Stop-band attenuation of a distributed RC filter: comments in the margin

The passage under comment:

"A uniform RC line with total resistance R, total capacitance C and an open output has
V_out/V_in = 1/cosh √(iωRC).
Well above cutoff its magnitude tends to
2 exp(−√(ωRC/2))."

1. At "a uniform RC line"

The line is a resistive wire of length ℓ inside a grounded sheath. Its resistance per length is r = R/ℓ and its capacitance to the sheath per length is c = C/ℓ. R and C are the values at the operating temperature. The premises are:

– r and c do not depend on position, frequency or voltage;
– the sheath is at zero potential along its whole length;
– series inductance and leakage through the dielectric are zero (comment 10 lifts the first of these two).

The coordinate x runs from 0 at the input to ℓ at the output. A voltage is the real part of V(x) exp(iωt) with ω > 0, and the current I(x) counts as positive towards the output. V_in = V(0) is the voltage at the input end of the wire itself, so a voltage drop inside the source has already been subtracted. V_out is V(ℓ).

2. At the step from circuit to differential equation

Take the slice between x and x + Δx. Ohm's law gives the voltage lost along it, and charge conservation gives the current lost to the sheath:

V(x) − V(x+Δx) = r ∫ I dx′
I(x) − I(x+Δx) = iωc ∫ V dx′

Both integrals run over the slice. Dividing by Δx and letting Δx → 0 gives

dV/dx = −r I
dI/dx = −iωc V.

Differentiating the first equation and inserting the second gives

d²V/dx² = iωrc V.

The factor iω stands for a time derivative, so this is the diffusion equation ∂²v/∂x² = rc ∂v/∂t for a harmonic signal, with diffusivity 1/(rc).

3. At "an open output"

Open means I(ℓ) = 0. This does not conflict with the capacitance near the end: the current that enters the last slice of length Δx is iωc ∫ V dx′, which goes to zero with Δx. By the first line equation, I(ℓ) = 0 is the condition dV/dx = 0 at x = ℓ.

Let γ² = iωrc. Since ω > 0, γ is not zero, and the general solution can be written about the output end:

V(x) = A cosh[γ(ℓ−x)] + B sinh[γ(ℓ−x)].

Its slope at x = ℓ is −γB, so B = 0. Its value there is A, so A = V_out. Setting x = 0 gives

V_in = V_out cosh(γℓ).

Because (γℓ)² = iω(rℓ)(cℓ) = iωRC, the length drops out and the totals R and C remain. Division by cosh(γℓ) gives the first formula of the passage; comment 5 shows that this divisor is not zero.

4. At "√(iωRC)": which root?

The two square roots of i are ±(1+i)/√2. The hyperbolic cosine is even, so both signs give the same transfer ratio. Take the plus sign and define

u = √(ωRC/2), so that γℓ = (1+i)u.

The check is (1+i)²u² = 2iu² = iωRC. The 2 under the root in the final exponent comes from here: attenuation is set by the real part of γℓ, which is √(ωRC) times 1/√2.

5. At "its magnitude"

The addition theorem gives

cosh(u+iu) = cosh u cos u + i sinh u sin u.

The squared magnitude is

|cosh(u+iu)|² = cosh²u cos²u + sinh²u sin²u
= (1 + sinh²u) cos²u + sinh²u sin²u
= sinh²u + cos²u
= ½ [cosh 2u + cos 2u].

The last line uses sinh²u = (cosh 2u − 1)/2 and cos²u = (1 + cos 2u)/2. For u > 0 the term sinh²u is positive, so the divisor of comment 3 is not zero. With H = V_out/V_in,

|H| = √( 2 / (cosh 2u + cos 2u) ).

This holds at every ω > 0 under the premises of comment 1.

6. At "tends to"

Both |H| and 2 exp(−u) go to zero as u grows, so a vanishing difference would not fix the prefactor. The statement to prove is that their ratio goes to 1.

Write q = exp(−2u). Then

cosh 2u + cos 2u = ½ exp(2u) [1 + 2q cos 2u + q²],

and therefore

|H| = 2 exp(−u) / √(1 + 2q cos 2u + q²).

Since cos 2u lies between −1 and 1, the expression under the root lies between (1−q)² and (1+q)². Hence

1/(1+q) ≤ |H| / [2 exp(−u)] ≤ 1/(1−q).

As ωRC → ∞, q → 0 and both bounds go to 1. This proves the second formula and also bounds its relative error at finite frequency.

7. At the factor 2

Dividing numerator and denominator of cosh[γ(ℓ−x)]/cosh(γℓ) by exp(γℓ) gives

V(x)/V_in = [exp(−γx) + exp(−γ(2ℓ−x))] / [1 + exp(−2γℓ)].

The first term in the numerator decays away from the input. The second has travelled to the output and back to x. At x = ℓ the two are equal, so the open end doubles the arriving amplitude. The denominator goes to 1, because |exp(−2γℓ)| = q.

A matched load shows the same thing from the other side. For the forward wave alone, V = V_in exp(−γx) and I = −(1/r) dV/dx = (γ/r)V. A load of impedance r/γ satisfies this relation at x = ℓ, so no returning wave is needed. The output ratio then has magnitude exp(−u), without the 2.

8. At "well above cutoff"

Define cutoff by |H|² = ½, which comment 5 turns into

cosh 2u + cos 2u = 4.

The left side equals 2 at u = 0. Its derivative is 2(sinh 2u − sin 2u), which is positive for u > 0 because sinh y > y > sin y for y > 0. The left side also grows without bound, so there is one root, u_c = 1.103. From ω = 2u²/(RC),

ω_c = 2u_c²/(RC) = 2.432/(RC).

A single resistor R followed by a single capacitor C has the ratio 1/(1 + iωRC) and its half-power point at ω = 1/(RC). The distributed line cuts off at a higher frequency. For small ωRC, cosh 2u + cos 2u = 2 + (2u)⁴/12 + … = 2 + (ωRC)²/3 + …, so the line has |H|² = 1 − (ωRC)²/6 + …, while the squared magnitude of the single section is 1 − (ωRC)² + ….

At sufficiently high frequency the line attenuates more than the single section. The single section falls as 1/(ωRC) = 1/(2u²), so the line's magnitude divided by that of the single section approaches 4u² exp(−u), which goes to zero. "Well above cutoff" has a definite meaning here: q = exp(−2u) is small compared with 1.

9. At "attenuation" in decibels

Define the attenuation as a voltage ratio, A = −20 log₁₀|H|. It is not a ratio of delivered powers, since an open output takes no power. Taking the logarithm of the stop-band formula gives

A ≈ (20/ln 10) u − 20 log₁₀ 2 = 8.686 u − 6.02 (in dB).

The difference between the two sides goes to zero, because the ratio in comment 6 goes to 1. Since u grows as √ω, a fourfold frequency doubles the first term; the subtracted constant stays fixed.

Replacing |H| by 2 exp(−u) in the attenuation gives a straight line in u, plotted here with the full formula for L = 0 and an open output. Near u = 0 the line is negative while the full attenuation starts from zero, and at cutoff it gives 3.56 dB instead of 3.01 dB. Further into the stop band the two curves merge.

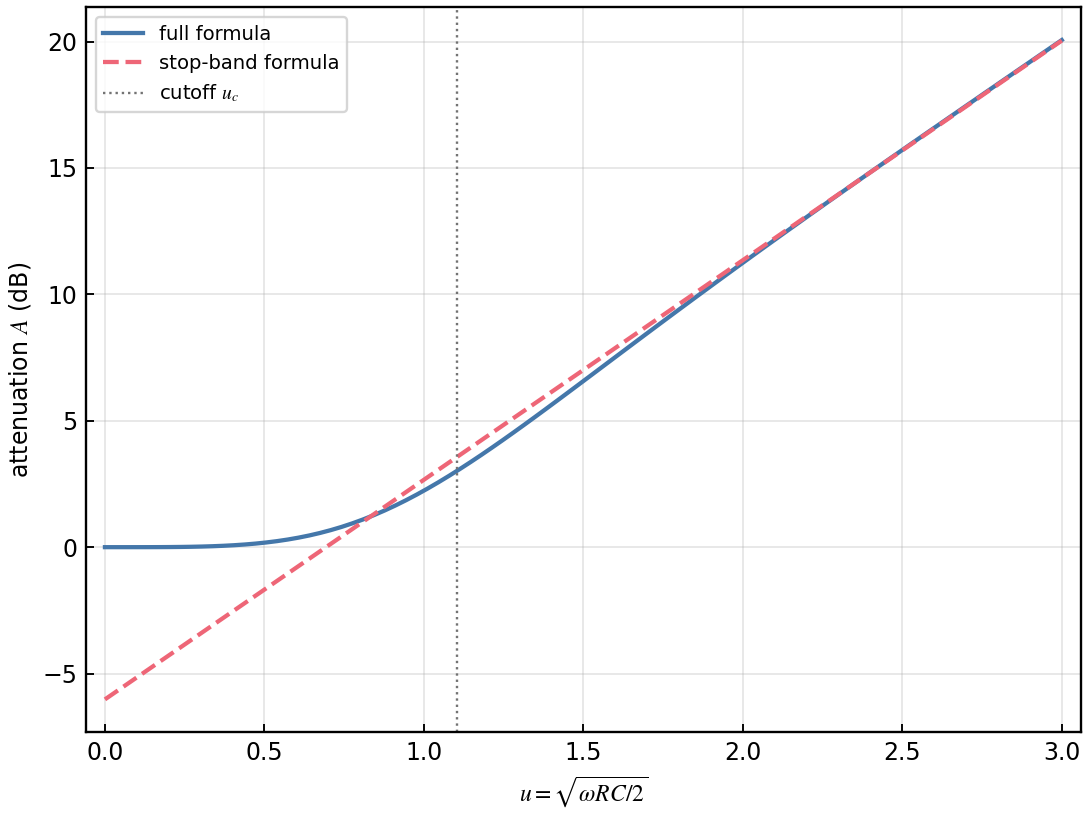

10. At the missing inductance

Let the wire have a total series inductance L, spread uniformly. Then R is replaced by R + iωL in the derivation. With λ = ωL/R,

(γℓ)² = iωRC(1 + iλ) = 2u²(i − λ).

For the root of a complex number z with positive real part, (Re √z)² = (|z| + Re z)/2. Here |z| = 2u²√(1+λ²) and Re z = −2u²λ, so the decay exponent a = Re(γℓ) is

a = u √( √(1+λ²) − λ ).

For λ > 0 this is smaller than u: inductance weakens the filter. To first order in λ the loss of exponent is u − a = uλ/2. The RC result therefore needs λ and uλ/2 to be small, besides a small q.

The limit of high frequency also changes. Multiplying and dividing by √(1+λ²) + λ, and using u² = λR²C/(2L), gives

a² = [R²C/(2L)] · λ / [√(1+λ²) + λ].

The last fraction equals 1/[√(1+1/λ²) + 1], which rises towards ½ as λ grows. Hence

a < (R/2) √(C/L)

at every frequency. With b = Im(γℓ), the algebra of comment 5 gives |cosh(a+ib)|² = sinh²a + cos²b ≤ cosh²a, so |H| ≥ 1/cosh a. The attenuation is then bounded, and the unlimited growth in comment 9 belongs to the premise L = 0.

11. Numbers for a thin resistive coaxial wire

Take R = 100 Ω, C = 500 pF and a disturbance at f = 50 MHz, with the output open. The time constant is RC = 50 ns, and comment 8 puts the cutoff at ω_c/(2π) = 7.74 MHz.

At the chosen frequency ωRC = 15.7, so u = 2.80 and q = 0.0037. The results for L = 0 are:

full formula: |H| = 0.1210, A = 18.35 dB
stop-band formula: 2 exp(−u) = 0.1213, A = 18.32 dB

To test the premise L = 0, give the model wire an assumed total inductance of 10 nH. Then λ = 0.0314, and the decay exponent drops from 2.802 to 2.759. The full ratio 1/cosh(γℓ) with this inductance gives an attenuation of 17.97 dB, lower by 0.38 dB. For this model wire the exponent stays below (R/2)√(C/L) = 11.2 at all frequencies.